\section*{Appendix: Energy of backscattered electrons from the magnetic suppression of a Faraday cup}

\subsection*{Model and conventions}

An electron flood of kinetic energy $E_0$ enters a Faraday cup along the normal of its flat base. The base is the plane $z=0$, with $z$ pointing towards the aperture, and is treated as unbounded. A uniform field $\mathbf B=B\hat{\mathbf y}$, parallel to the base, fills $0\le z\le L$. There is no field above $z=L$ and no electric field anywhere. The elementary charge is $e>0$, the electron charge is $-e$, and $m$ is the electron mass. Currents are magnitudes of electron current.

Each flood electron that reaches the base releases, on average, $\eta$ backscattered electrons and $\delta$ slow secondaries. The model makes four assumptions about them:
\begin{itemize}
\item All backscattered electrons have one kinetic energy $E$ and leave with a cosine distribution, so that their number per solid angle is proportional to $\cos\theta$, with $\theta$ measured from the normal.
\item Slow secondaries have energies up to an assumed $E_s=$ 50 eV.
\item The yields $\eta$ and $\delta$ do not depend on the angle at which the flood lands, and hence not on $B$.
\item An electron returned to the base is absorbed and releases no further electron that escapes.
\end{itemize}

\subsection*{Data and question}

The following values are made for this exercise and rounded as data are. The flood energy is $E_0=$ 3.00 keV and the field depth is $L=$ 30.0 mm with standard deviation $\sigma_L=$ 0.2 mm. The current sent into the cup, measured at the flood gun, is $G=$ 10.00 $\mu$A. The net currents read at the cup are

\begin{center}
\begin{tabular}{lcc}
\hline
Reading & $B$ (mT) & Current ($\mu$A)\\
\hline
$I_0$ & 0 & 0.81\\
$I_1$ & 2.0 & 7.56\\
$I_m$ & 3.5 & 8.10\\
$I_2$ & 5.0 & 8.62\\
\hline
\end{tabular}
\end{center}

The four readings and $G$ have independent errors of standard deviation $\sigma=$ 0.01 $\mu$A. The field values are taken as free of error. The quantities sought are $E$, $\eta$ and $\delta$, with their standard deviations, and the field that would return every backscattered electron. The reading $I_m$ is kept back as a check.

\subsection*{The suppression criterion}

The force $-e\,\mathbf v\times\mathbf B$ has the $x$ component $eBv_z$ and no $y$ component. Hence $p_y$ is constant, and
\begin{equation}
p_x(z)=p_x(0)+eBz .
\label{eq:px}
\end{equation}
The magnetic force does no work, so the magnitude $p$ of the momentum is constant too. Let $\mathbf u$ be the unit vector of emission, with $u_z>0$, and let $b=eBL/p$. Then
\begin{equation}
\frac{p_z^2(z)}{p^2}=1-u_y^2-\left(u_x+\frac{bz}{L}\right)^2 .
\label{eq:pz}
\end{equation}
For $B>0$ the right-hand side is a concave function of $z$ and is positive at $z=0$. If it is also positive at $z=L$, it is positive in between, and the electron escapes. Otherwise it vanishes at some $z\le L$, where $p_x>0$. The force component $-eBv_x$ then points to the base and the electron returns. The condition for escape is therefore
\begin{equation}
(u_x+b)^2+u_y^2<1 .
\label{eq:escape}
\end{equation}

Emission directions fill the disc $u_x^2+u_y^2<1$. Equation~\eqref{eq:escape} describes a second unit disc, displaced by $b$. The two discs have no common point if $b\ge2$, and they overlap if $b<2$. All electrons of momentum $p$ are thus returned, whatever their emission angle, if and only if $BL\ge 2p/e$. With $p=\sqrt{2mE}$, valid for $E\ll mc^2$, this becomes
\begin{equation}
BL\ge\frac{2\sqrt{2mE}}{e},\qquad B_c=\frac{2\sqrt{2mE}}{eL}.
\label{eq:criterion}
\end{equation}
Since $B_c$ grows with $E$, a field that satisfies the criterion at $E$ also returns all electrons of lower energy. The factor 2 belongs to the electron emitted along the base with $u_x\to-1$, which rises by a full diameter of its orbit.

\subsection*{Partial suppression}

Below $B_c$ a part of the backscattered electrons escapes. Because $\cos\theta\,d\Omega=du_x\,du_y$, the cosine distribution is uniform over the disc of emission directions. The escaping fraction $f$ is therefore the common area of the two discs divided by $\pi$. With $x=b/2=B/B_c$,
\begin{equation}
f(x)=\frac4\pi\int_x^1\!\sqrt{1-t^2}\,dt
=\frac2\pi\left(\arccos x-x\sqrt{1-x^2}\right),\quad 0\le x\le1,
\label{eq:f}
\end{equation}
and $f=0$ for $x>1$.

\subsection*{Which readings can be used}

Two conditions limit the field. First, the slow secondaries must all return. By Eq.~\eqref{eq:criterion} this needs $B\ge 2\sqrt{2mE_s}/(eL)=$ 1.59 mT, which $I_1$, $I_m$ and $I_2$ satisfy.

Second, the flood must reach the base. A flood electron of momentum $p_0=\sqrt{2mE_0}$ enters at $z=L$ with $p_x=0$. By Eq.~\eqref{eq:px} it would arrive at the base with $p_x=-eBL$, which requires $eBL<p_0$. The field must stay below
\begin{equation}
B_{\rm in}=\frac{\sqrt{2mE_0}}{eL},
\label{eq:entry}
\end{equation}
here 6.16 mT. All readings satisfy this condition.

For the three readings with the field on, the missing current is then due to backscattered electrons alone:
\begin{equation}
\ell_i=G-I_i=G\,\eta\,f(B_i/B_c).
\label{eq:loss}
\end{equation}
At $B=0$ every released electron escapes, so that
\begin{equation}
G-I_0=G(\eta+\delta).
\label{eq:zero}
\end{equation}

\subsection*{Inversion}

The ratio of two losses is free of $\eta$ and of the scale of the current:
\begin{equation}
\frac{\ell_2}{\ell_1}=\frac{f(kx_1)}{f(x_1)},\qquad x_1=\frac{B_1}{B_c},\quad k=\frac{B_2}{B_1}>1 .
\label{eq:ratio}
\end{equation}
To see that it fixes $x_1$, define the logarithmic slope
\begin{equation}
\kappa(x)=-\frac{x f'(x)}{f(x)}=\frac{4}{\pi}\,\frac{x\sqrt{1-x^2}}{f(x)} .
\label{eq:kappa}
\end{equation}
The substitution $t=xs$ in Eq.~\eqref{eq:f} gives
\begin{equation}
\frac1{\kappa(x)}=\int_1^{1/x}\sqrt{\frac{1-x^2s^2}{1-x^2}}\;ds .
\label{eq:invkappa}
\end{equation}
For $s>1$ the integrand falls as $x$ grows, and so does the upper limit. Hence $\kappa$ increases with $x$. The logarithm of the right-hand side of Eq.~\eqref{eq:ratio} has the derivative $\kappa(x_1)-\kappa(kx_1)<0$ with respect to $\ln x_1$. The ratio therefore falls steadily from 1 at $x_1=0$ to 0 at $x_1=1/k$, and each value between 0 and 1 belongs to one $x_1$.

The data give $\ell_1=$ 2.44 $\mu$A and $\ell_2=$ 1.38 $\mu$A, with the ratio 0.566. The numerical root of Eq.~\eqref{eq:ratio} is $x_1=$ 0.1849, and hence $B_c=B_1/x_1=$ 10.8 mT. Equations~\eqref{eq:criterion}, \eqref{eq:loss} and \eqref{eq:zero} then yield
\begin{equation}
E=\frac{e^2B_c^2L^2}{8m},\qquad
\eta=\frac{\ell_1}{G f(x_1)},\qquad
\delta=\frac{G-I_0}{G}-\eta .
\label{eq:results}
\end{equation}
The values are $E=$ 2.32 keV, $\eta=$ 0.319 and $\delta=$ 0.600.

For the reading kept back, Eq.~\eqref{eq:loss} predicts 8.10 $\mu$A at 3.5 mT. The measured value is 8.10 $\mu$A, and the difference is smaller than $\sigma$.

\subsection*{How the errors carry through}

Errors are propagated to first order. Write $\kappa_i=\kappa(B_i/B_c)$ and $\Delta=\kappa_2-\kappa_1$. At fixed $B_i$, a change of $B_c$ alters $\ln f(B_i/B_c)$ by $\kappa_i\,d\ln B_c$. The logarithm of Eq.~\eqref{eq:ratio} then gives
\begin{equation}
d\ln B_c=\frac1\Delta\left(\frac{dG-dI_2}{\ell_2}-\frac{dG-dI_1}{\ell_1}\right).
\label{eq:dB}
\end{equation}
The error of $G$ enters both losses and must be collected before squaring:
\begin{equation}
\frac{\sigma_{B_c}}{B_c}=\frac{\sigma}{\Delta}
\sqrt{\frac1{\ell_1^2}+\frac1{\ell_2^2}+\left(\frac1{\ell_2}-\frac1{\ell_1}\right)^2}.
\label{eq:sB}
\end{equation}
With $\kappa_1=$ 0.302 and $\kappa_2=$ 1.20 this is 0.99\%, or $\sigma_{B_c}=$ 0.11 mT. The depth $L$ does not enter $B_c$, which is found from fields and currents. It enters the energy, where $E\propto B_c^2L^2$ doubles both relative errors:
\begin{equation}
\frac{\sigma_E}{E}=2\sqrt{\left(\frac{\sigma_{B_c}}{B_c}\right)^2+\left(\frac{\sigma_L}{L}\right)^2}.
\label{eq:sE}
\end{equation}
The result is $\sigma_E=$ 0.055 keV.

For the backscattering yield, $d\ln\eta=(dG-dI_1)/\ell_1-dG/G-\kappa_1\,d\ln B_c$. Inserting Eq.~\eqref{eq:dB} gives
\begin{equation}
d\ln\eta=-c_1\,dI_1+c_2\,dI_2+c_G\,dG,
\label{eq:deta}
\end{equation}
with
\begin{equation}
c_1=\frac{\kappa_2}{\Delta\,\ell_1},\qquad
c_2=\frac{\kappa_1}{\Delta\,\ell_2},\qquad
c_G=c_1-c_2-\frac1G .
\label{eq:coeff}
\end{equation}
Hence $\sigma_\eta=\eta\sigma\sqrt{c_1^2+c_2^2+c_G^2}=$ 0.0020. For the slow secondaries, the differential of Eq.~\eqref{eq:results} leads to
\begin{equation}
\sigma_\delta=\sigma\sqrt{\frac1{G^2}+\eta^2(c_1^2+c_2^2)+\left(\frac{I_0}{G^2}-\eta c_G\right)^2},
\label{eq:sdelta}
\end{equation}
which is 0.0022.

The use of $p=\sqrt{2mE}$ can be checked against the relativistic kinetic energy $K$ for the same momentum $p=eB_cL/2$,
\begin{equation}
K=\sqrt{p^2c^2+m^2c^4}-mc^2 .
\label{eq:rel}
\end{equation}
It lies 5.2 eV below $E$, a shift smaller than $\sigma_E$.

\subsection*{Consequence for dose measurement}

Full suppression of the backscattered electrons needs $B\ge B_c=$ 10.8 mT, whereas the flood reaches the base only for $B<B_{\rm in}=$ 6.16 mT. From Eqs.~\eqref{eq:criterion} and~\eqref{eq:entry},
\begin{equation}
\frac{B_c}{B_{\rm in}}=2\sqrt{\frac{E}{E_0}},
\label{eq:conflict}
\end{equation}
so the two demands exclude each other whenever $E\ge E_0/4$. The inferred energy is 0.772 of $E_0$ and exceeds $E_0/4$ by 28 standard deviations.

Since $f$ decreases with $B$, the fraction of the flood current lost by backscattering stays above
\begin{equation}
\eta\,f\!\left(\frac{B_{\rm in}}{B_c}\right)=\eta\,f\!\left(\frac12\sqrt{\frac{E_0}{E}}\right)
\label{eq:floor}
\end{equation}
for every field that admits the flood. Here this bound is 10.1\%. The incident current must therefore be recovered by correction. For a reading $I(B)$ at the same flood energy, with the slow secondaries suppressed and $B<B_{\rm in}$, Eq.~\eqref{eq:loss} gives
\begin{equation}
G=\frac{I(B)}{1-\eta f(B/B_c)} .
\label{eq:correction}
\end{equation}

The field $B$ is varied in the plot of $\eta f(B/B_c)$, the number of escaping backscattered electrons per flood electron that lands, with $\eta=$ 0.319, $B_c=$ 10.8 mT, $E_0=$ 3.00 keV and $L=$ 30.0 mm held fixed. The points are the losses $(G-I_i)/G$ of the three readings with the field on; $I_1$ and $I_2$ determine the curve, and the reading kept back, $I_m$, falls on it. At $B_{\rm in}$ the curve still stands at 10.1\%, and it reaches zero only at $B_c$, in the range where the flood no longer reaches the base and the curve merely continues the formula.

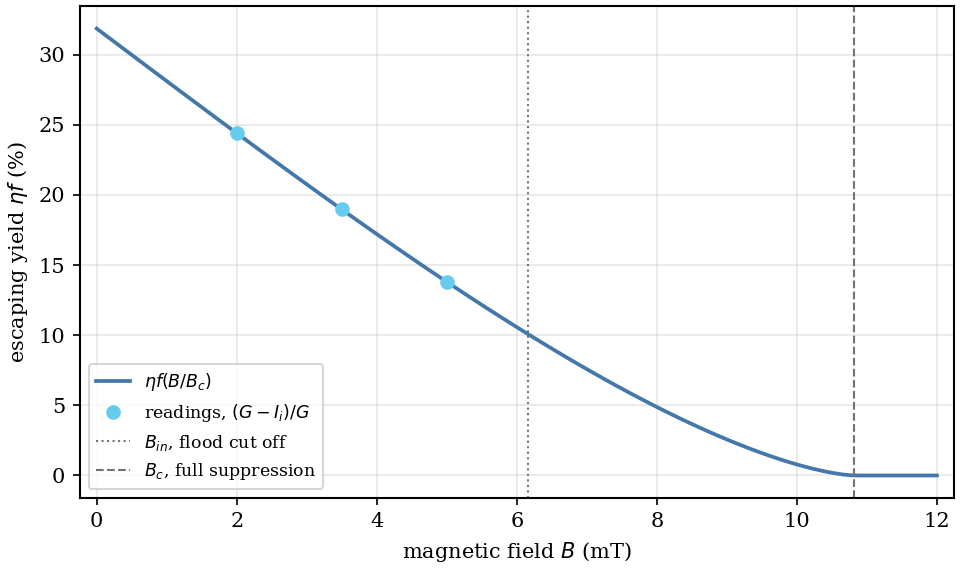

